# How does subplantation densification scale with ion fraction and ion energy?

**Question**

The subplantation model of ion-grown carbon gives a fractional densification $x=f/(1/p-f+B)$ with $B\propto E^{5/3}$. Where does the exponent come from, what are the limiting regimes, and where do they cross over? How much densification is left in a methane radio-frequency plasma where neutrals supply most of the carbon?

**Answer**

## The balance

Count carbon atoms alone. A flux $J$ sticks without sputtering. A fraction $p$ of it, $0<p<1$, arrives as ions, each with one carbon atom and energy $E$. A fraction $f$ of the ions penetrates and is trapped, raising the number density from $n_0$ to $n_0(1+x)$. Each ion releases $Bx$ trapped atoms.

Atoms that do not penetrate advance the surface at speed $v=J(1-pf)/n_0$; released atoms are left out of $v$ for now. In steady growth the net trapping $Jp(f-Bx)$ equals the buried excess $n_0xv$, so

$$x=\frac{f}{1/p-f+B}=\frac{pf}{1-pf+pB}.\tag{1}$$

The flux cancels, leaving two dimensionless groups, $pf$ and $pB$. Since $f\le1$ and $B\ge0$, the ceiling is $x\le p/(1-p)$.

## Dimensional analysis

Model an impact as a point release of heat $E$ in an infinite medium at zero temperature, with constant heat capacity per volume $C$ and thermal diffusivity $D$:

$$T(r,t)=\frac{E}{C(4\pi Dt)^{3/2}}\,e^{-r^2/4Dt}.$$

Let trapped atoms escape at rate $\nu e^{-U/k_BT}$, with attempt frequency $\nu$ and barrier $U$, and hold their density at $n_0x$ during the spike.

The ratio $U/k_BT$ contains one length, $\ell=(k_BE/CU)^{1/3}$, and one time, $\ell^2/D$. Hot volume times lifetime therefore scales as $\ell^5\propto E^{5/3}$. For the coefficient, put $s=(4\pi Dt)^{3/2}/\ell^3$ and $y=r^2/4Dt$, so that $U/k_BT=se^y$. Integrating the rate over space and time gives

$$B=\frac{n_0\nu\ell^5}{3\pi^{3/2}D}\int_0^\infty\!dy\,\sqrt y\int_0^\infty\!ds\,s^{2/3}e^{-se^y}=K\frac{n_0\nu\ell^5}{D}.$$

The inner integral is $\Gamma(5/3)e^{-5y/3}$, so $K=\Gamma(5/3)(3/5)^{3/2}/6\pi$, or 0.0223. Thus

$$B=\left(\frac{E}{E_r}\right)^{5/3},\qquad E_r=\frac{CU}{k_B}\left(\frac{D}{Kn_0\nu}\right)^{3/5}.$$

## Limits and crossovers

Expand (1) as a geometric series in each small quantity, writing $x_0=pf/(1-pf)$ and $x_1=1/(1/p-1+B)$.

| Regime | Condition | $x$ with leading correction |
|---|---|---|
| Few ions | $p\lvert B-f\rvert\ll1$ | $pf\,[1-p(B-f)]$ |
| Ion saturation | $p(B-f)\gg1$ | $\frac{f}{B-f}\left[1-\frac{1}{p(B-f)}\right]$ |
| Nearly all ions | $1-p\ll\min(1,1-f+B)$ | $\frac{f}{1-f+B}\left[1-\frac{1-p}{1-f+B}\right]$ |
| Weak penetration | $pf\ll1+pB$ | $\frac{pf}{1+pB}\left[1+\frac{pf}{1+pB}\right]$ |
| Nearly full penetration | $(1-f)(1+x_1)\ll1$ | $x_1[1-(1-f)(1+x_1)]$ |
| Weak release | $B\ll1/p-f$ | $x_0\left[1-\frac{B}{1/p-f}\right]$ |
| Strong release | $B\gg1/p-f$ | $\frac fB\left[1-\frac{1/p-f}{B}\right]$ |

The ion-fraction crossover is $p_c=1/(B-f)$, which lies below 1 when $B>1+f$. Well above it, trapping and release nearly balance and $p$ drops out at leading order.

Release halves $x$ at $B=1/p-f$. For $f=1$,

$$x=\frac{p/(1-p)}{1+(E/E_c)^{5/3}},\qquad E_c=E_r\left(\frac1p-1\right)^{3/5}.$$

Diluting the ions with neutrals thus raises the crossover energy, as $p^{-3/5}$ for small $p$.

## The best energy

Assume $f=0$ below a threshold $E_p$, and above it $f=1-e^{-u}$ with $u=(E-E_p)/E_s$. Near threshold $f\simeq u(1-u/2)$, and penetration crosses over to saturation around $E_p+E_s$.

Because $1+1/x=(1/p+B)/f$, a stationary point in energy obeys $f'/f=B'/(1/p+B)$, or

$$e^u-1=\frac{3E}{5E_s}\left(1+\frac1{pB}\right).\tag{2}$$

Left side minus right side is negative at $u=0$ and has $u$-derivative $e^u-3/5+2/(5pB)>2/5$. There is therefore one root $E_*$, a maximum since $x$ vanishes at threshold and at infinite energy.

For $p\to0$, put $L=\ln(1/p)$. Taking the logarithm of (2) and iterating once gives

$$u_*=L-\tfrac23\ln L+\ln\!\left[\tfrac35(E_r/E_s)^{5/3}\right]+o(1).$$

The optimum rises logarithmically with dilution, so for small $p$ it lies far below $E_c$.

## Restoring the released atoms

If released atoms join the surface layer, the densification $\tilde x$ obeys

$$\tilde x\,(1-pf+pB\tilde x)=p(f-B\tilde x).$$

The ratio $w=\tilde x/x$ then satisfies $\epsilon w^2+w=1$, with

$$\epsilon=\frac{p^2fB}{(1-pf+pB)^2},\qquad w=\frac{2}{1+\sqrt{1+4\epsilon}}=1-\epsilon+O(\epsilon^2).$$

Since $(1-pf+pB)^2\ge4(1-pf)pB$,

$$0\le1-w\le\epsilon\le\frac{p}{4(1-p)}.$$

Mostly neutral growth thus bounds the relative effect of this omission at order $p$.

## Numbers for a methane plasma

Represent the radio-frequency discharge by a steady flux of single-carbon ions of one energy, plus neutral radicals. Assume $p$ = 0.1, $E_p$ = 30 eV, $E_s$ = 20 eV and $E_r$ = 50 eV. The results belong to this model.

| $E$ (eV) | $f$ | $B$ | $x$ (%) | $\tilde x$ (%) |
|---|---|---|---|---|
| 40 | 0.393 | 0.689 | 3.82 | 3.81 |
| 100 | 0.970 | 3.17 | 7.95 | 7.79 |
| 200 | 1.000 | 10.1 | 5.24 | 5.10 |
| 1000 | 1.000 | 147 | 0.640 | 0.636 |

With their leading corrections, the weak-release form gives 3.80% for the first row and the strong-release form 0.637% for the last. At 100 eV, $p_c$ is 0.454, so the film is on the ion-starved side; at 1000 eV it is 0.00683, so the film is on the saturated side.

Equation (2) puts the maximum at 83.0 eV, where $x$ is 8.15%, against a ceiling of 11.1%. The release crossover $E_c$ is 187 eV. Restoring the released atoms lowers $x$ by at most 2.78% of its value at any energy.

Reducing the assumed ion fraction to 0.01 moves $E_c$ to 788 eV and the optimum to 120 eV, while the peak densification falls to 0.957%.

At which energies does the ion fraction matter? The plot shows $x$ from (1) against $E$ for $p$ = 0.1 and 0.01, with $E_p$ = 30 eV, $E_s$ = 20 eV and $E_r$ = 50 eV held fixed. At low energy $x$ is nearly proportional to $p$, but each curve peaks below its own crossover $E_c$ and, well above it, approaches the same strong-release limit $f/B\propto E^{-5/3}$, in which the ion fraction drops out.

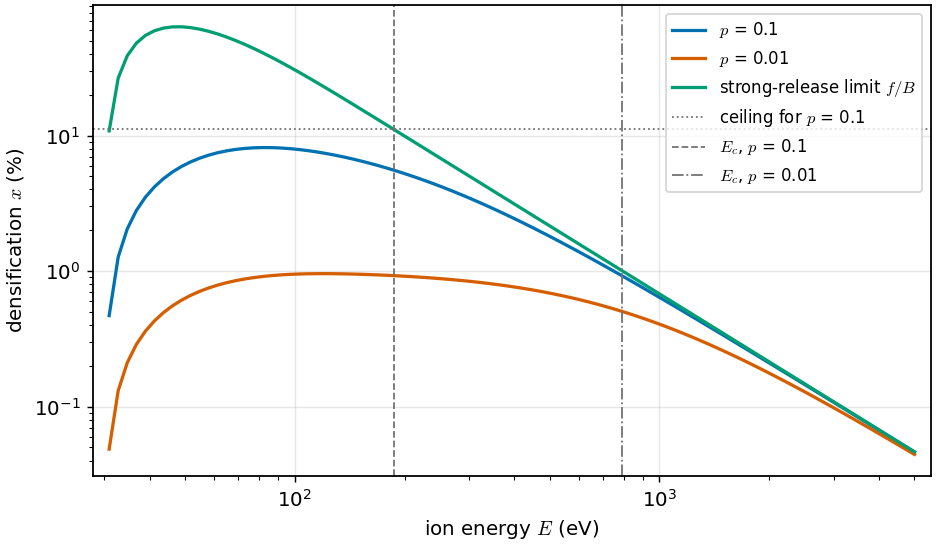

